Office hours: the degeneracy factor of a dopant with a split ground state

Student: For a shallow donor I use g = 2, one factor for each spin. Why should that number depend on temperature?

Lecturer: Because g is a partition sum, and it equals 2 when the bound electron has two states at one energy and no others. We will derive it with these premises.

(1) The dopants do not interact, and each is in equilibrium with a reservoir of electrons at temperature T and chemical potential μ.
(2) A donor is either ionised, with no bound electron, or neutral, with one bound electron. States with two bound electrons are left out.
(3) The ionised donor has a single state, and its energy is set to zero.
(4) The neutral donor has a finite list of bound levels with energies Eᵢ and degeneracies dᵢ. The dᵢ count spin.

The lowest level is i = 0. Its energy is called E_D, and the heights above it are Δᵢ = Eᵢ − E_D, so Δ₀ = 0. Boltzmann's constant is k.

Student: Then I would give every bound state its own Fermi function and add them up.

Lecturer: Test that against premise (2). Let xᵢ = exp[(μ − Eᵢ)/kT]. Independent Fermi functions belong to the grand partition sum

∏ᵢ (1 + xᵢ)^dᵢ = 1 + Σᵢ dᵢ xᵢ + terms with two or more factors x.

The terms with two or more factors describe a donor holding two or more electrons. Premise (2) removes them, which leaves

Ξ = 1 + Σᵢ dᵢ exp[(μ − Eᵢ)/kT].

The sum no longer factorises, so the occupations are no longer independent Fermi functions.

Student: Fine. Where does g come in?

Lecturer: Put Eᵢ = E_D + Δᵢ and take the common factor out:

Ξ = 1 + g(T) exp[(μ − E_D)/kT], with g(T) = Σᵢ dᵢ exp(−Δᵢ/kT).

By the Gibbs distribution, each term divided by Ξ is a probability. Let N_D be the donor density, N⁰ the neutral part and N⁺ the ionised part. Then

N⁰/N_D = g exp[(μ − E_D)/kT] / {1 + g exp[(μ − E_D)/kT]} = 1 / {1 + (1/g) exp[(E_D − μ)/kT]},

N⁺/N_D = 1 / {1 + g exp[(μ − E_D)/kT]}.

The mean number of bound electrons is also kT ∂ln Ξ/∂μ, and carrying out that derivative gives the same N⁰/N_D.

Student: You gave the ionised donor one state. What if it has several?

Lecturer: Then the 1 in Ξ becomes its own partition sum g₊, taken from its lowest level. Dividing Ξ by g₊ changes no probability, and g is replaced by g/g₊. Under premise (3), g₊ = 1.

Student: Now the levels. Why would a donor in 4H-SiC have more than one level near the bottom?

Lecturer: Because the electron can be bound to any of several valleys. Our model donor has these further premises.

(5) The conduction-band minima lie at the M points of the hexagonal Brillouin zone, the midpoints of its six side faces.
(6) Each valley contributes one bound orbital. The orbitals are orthonormal, and higher bound orbitals are left out.
(7) The donor sits on a threefold axis of the crystal, there is no magnetic field, and the donor's Hamiltonian H does not act on spin.

Student: Six faces, so six valleys?

Lecturer: Three. An M point is half a reciprocal-lattice vector, M = G/2. The opposite one is −M = M − G, which is the same crystal momentum. Six midpoints therefore form three pairs, and each pair is one valley.

Let C be the rotation by a third of a turn about the donor's axis. It carries the three valleys into one another cyclically. Choose an orbital |1⟩ in the first valley and define |2⟩ = C|1⟩ and |3⟩ = C|2⟩. Three such rotations make a full turn, which is the identity on a spinless orbital, so C|3⟩ = |1⟩.

Student: And the matrix elements between them? They could be complex.

Lecturer: Time reversal excludes that. Since −M and M are the same point, time reversal Θ maps each valley onto itself. With one orbital per valley, Θ|1⟩ = exp(iθ)|1⟩ for some phase θ. Multiply |1⟩ by exp(iθ/2). Because Θ conjugates phase factors, the new orbital is unchanged by Θ, hence real. C commutes with Θ, so |2⟩ and |3⟩ are real as well. Without a magnetic field H commutes with Θ, so its matrix elements between real orbitals are real.

Since C commutes with H, the diagonal elements share one value ε₀. The same symmetry gives

⟨1|H|2⟩ = ⟨2|H|3⟩ = ⟨3|H|1⟩ = w.

A real Hermitian matrix is symmetric, so the remaining off-diagonal elements also equal w:

H = [[ε₀, w, w], [w, ε₀, w], [w, w, ε₀]].

Student: So we diagonalise.

Lecturer: By inspection. The vector (1, 1, 1)/√3 gives ε₀ + 2w. Any vector whose components add to zero gives ε₀ − w, and there are two independent vectors of that kind. The three orbitals therefore split into a singlet and a doublet, a distance 3|w| apart.

Student: Which one is lower?

Lecturer: The sign of w decides, and symmetry does not fix it. We add a premise.

(8) w < 0, so the singlet is the ground level.

The doublet then lies at Δ = (ε₀ − w) − (ε₀ + 2w) = −3w > 0. Spin doubles each count, so the singlet has d₀ = 2 and the doublet has d₁ = 4. Insert these in the sum:

g(T) = 2 + 4 exp(−Δ/kT).

With w > 0 the two levels change places, and the same sum gives 4 + 2 exp(−Δ/kT), with Δ = 3w.

Student: So my g = 2 is the cold limit.

Lecturer: Yes. For kT ≪ Δ the exponential vanishes and g → 2. For kT ≫ Δ it tends to 1 and g → 6, the full number of states in the model. In between, g rises steadily with T, because exp(−Δ/kT) does. It passes the midpoint g = 4 when exp(−Δ/kT) = 1/2, which means T = Δ/(k ln 2).

The plot below shows g against kT/Δ for both signs of w, with Δ the distance between the two levels in each case. For w < 0 the curve leaves 2, crosses 4 at the marked value kT/Δ = 1.44 and approaches 6. For w > 0 it starts from 4 and approaches the same limit.

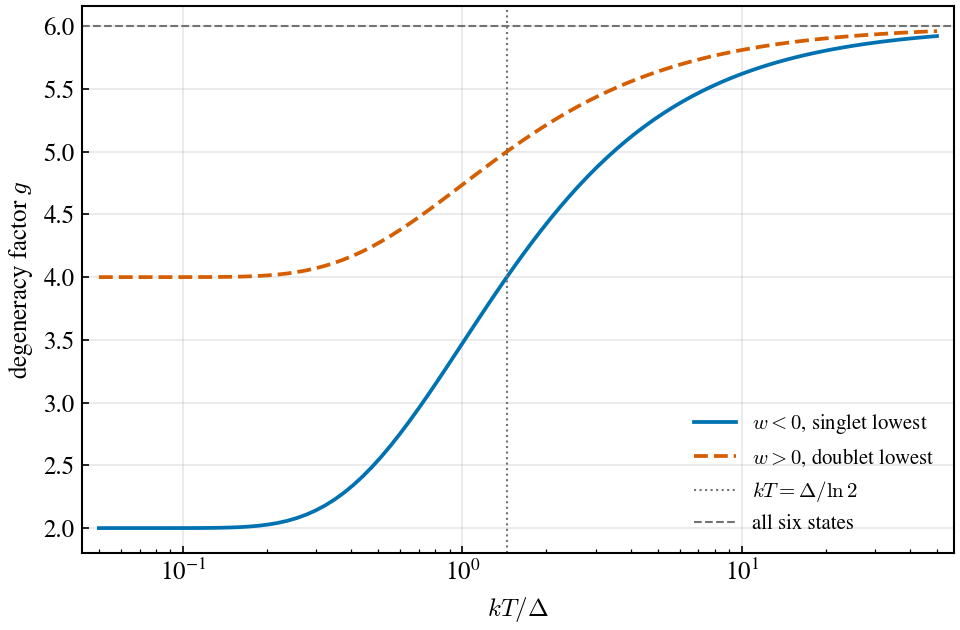

Student: Does the form 4 + 2 exp(−Δ/kT) also occur for acceptors? There I have to think about holes.

Lecturer: It does, and the bookkeeping deserves care. A neutral acceptor holds one bound hole. A negative acceptor has one electron more and no bound hole, and we give it a single state. Set the energy of the neutral ground level to zero and let E_A be the energy of the negative state. The neutral levels lie at heights Δᵢ, measured as hole energy. Relative to the neutral electron number,

Ξ_A = Σᵢ dᵢ exp(−Δᵢ/kT) + exp[(μ − E_A)/kT] = g + exp[(μ − E_A)/kT].

The ionised fraction is the last term divided by Ξ_A:

N_A⁻/N_A = 1 / {1 + g exp[(E_A − μ)/kT]}.

The definition of g is the same, and the sign of the exponent is reversed relative to the donor.

Student: Then give me the degeneracies for boron in diamond.

Lecturer: Model that acceptor with three p-like orbitals, L = 1, and spin S = 1/2, which makes six hole states. Let the valence electrons have the spin–orbit energy λ L·S/ħ², with λ > 0. With J = L + S,

L·S/ħ² = [j(j + 1) − l(l + 1) − s(s + 1)]/2.

This is 1/2 for j = 3/2, with four states, and −1 for j = 1/2, with two states. A hole is a missing electron, so its energy has the opposite sign: −λ/2 for the four states and +λ for the two. The quartet is the ground level and the pair lies at Δ = 3λ/2. Hence

g(T) = 4 + 2 exp(−Δ/kT).

Student: Back to the donor. Could I keep g = 2 and move the level instead?

Lecturer: You can, if the level is allowed to move with temperature. Define E* by

2 exp(−E*/kT) = g exp(−E_D/kT).

Taking logarithms gives E* = E_D − kT ln(g/2). The occupation is identical, and the temperature dependence has moved from the prefactor to the level.

Student: Then an activation energy taken from a plot should notice it too.

Lecturer: It does. Let E_c be the conduction-band edge and ε = E_c − E_D the ionisation energy from the ground level. For electrons far enough above μ to follow Boltzmann statistics,

n = N_c exp[−(E_c − μ)/kT].

To find N_c, take three parabolic valleys, each with density-of-states mass m. With two spins, their density of states at energy u above the edge is 3√2 m^(3/2) √u/(π²ħ³). The integral of √u exp(−u/kT) from zero to infinity is (√π/2)(kT)^(3/2), so

N_c = 6 [m kT/(2πħ²)]^(3/2).

The donor formulas give N⁺/N⁰ = (1/g) exp[(E_D − μ)/kT]. Multiply by n, and μ drops out:

K ≡ n N⁺/N⁰ = (N_c/g) exp(−ε/kT).

Now let β = 1/kT and take ε and Δ independent of temperature. The slope is

−∂ln(K/N_c)/∂β = ε + ∂ln g/∂β = ε − ⟨Δ⟩,

⟨Δ⟩ = 4Δ exp(−βΔ) / [2 + 4 exp(−βΔ)].

Here ⟨Δ⟩ is the mean excitation energy of a neutral donor. An electron that already sits in the doublet needs Δ less to reach the band, and the slope records the average.

Student: I would like to see what this does to a carrier density. Take nitrogen on the hexagonal site of 4H-SiC at 50 K.

Lecturer: We treat it as a model donor obeying premises (1) to (8), with all donors on that one kind of site. The assumed splitting is Δ = 8 meV, the assumed ionisation energy is ε = 60 meV, and the assumed density-of-states mass is 0.4 free-electron masses per valley. The sample has N_D = 10¹⁶ cm⁻³ and a density N_A = 10¹⁵ cm⁻³ of compensating acceptors, all of them negative. Holes in the valence band are left out.

Student: The degeneracy first. kT is 4.31 meV.

Lecturer: So exp(−Δ/kT) = 0.156, and

g = 2 + 4 exp(−Δ/kT) = 2.62.

Of the neutral donors, a fraction 4 exp(−Δ/kT)/g = 0.238 is in the doublet. The mean excitation energy is ⟨Δ⟩ = 1.90 meV, so the local slope energy is ε − ⟨Δ⟩ = 58.1 meV.

Student: And the electrons?

Lecturer: Charge neutrality reads N⁺ = n + N_A, and therefore N⁰ = N_D − N_A − n. Put both into the definition of K:

n(n + N_A) = K(N_D − N_A − n),

n² + (N_A + K)n − K(N_D − N_A) = 0.

The product of the roots is negative, so one root is positive. In a form without a difference of nearly equal terms, it is

n = 2(N_D − N_A)K / {N_A + K + √[(N_A + K)² + 4(N_D − N_A)K]}.

The numbers are N_c = 1.30 × 10¹⁸ cm⁻³ and K = 4.42 × 10¹¹ cm⁻³, which give

n = 3.96 × 10¹² cm⁻³.

Student: You used Boltzmann statistics. Are you entitled to that here?

Lecturer: Write y = (E − μ)/kT. Replacing 1/(exp y + 1) by exp(−y) makes a relative error, measured against exp(−y), of exp(−y)/(1 + exp(−y)), which is less than exp(−y). In the band this is at most exp[−(E_c − μ)/kT] = n/N_c, and here n/N_c = 3.1 × 10⁻⁶. The replacement is justified for this model.

Student: And if I had kept g = 2?

Lecturer: You would have found 5.19 × 10¹² cm⁻³, which is 31 percent too high for this model. With g = 6 you would have found 1.74 × 10¹² cm⁻³, which is too low. The neutrality equation shows why. Here n/N_A = 0.0040, so n can be dropped beside N_A and beside N_D − N_A, leaving

n ≈ K(N_D − N_A)/N_A,

which is proportional to 1/g. The ratio of the density with the temperature-dependent g to the density with g = 2 is 0.763, and 2/g is 0.762. At 50 K the model donor therefore has g = 2.62, between its limits 2 and 6, and the free-electron density carries that factor almost unchanged.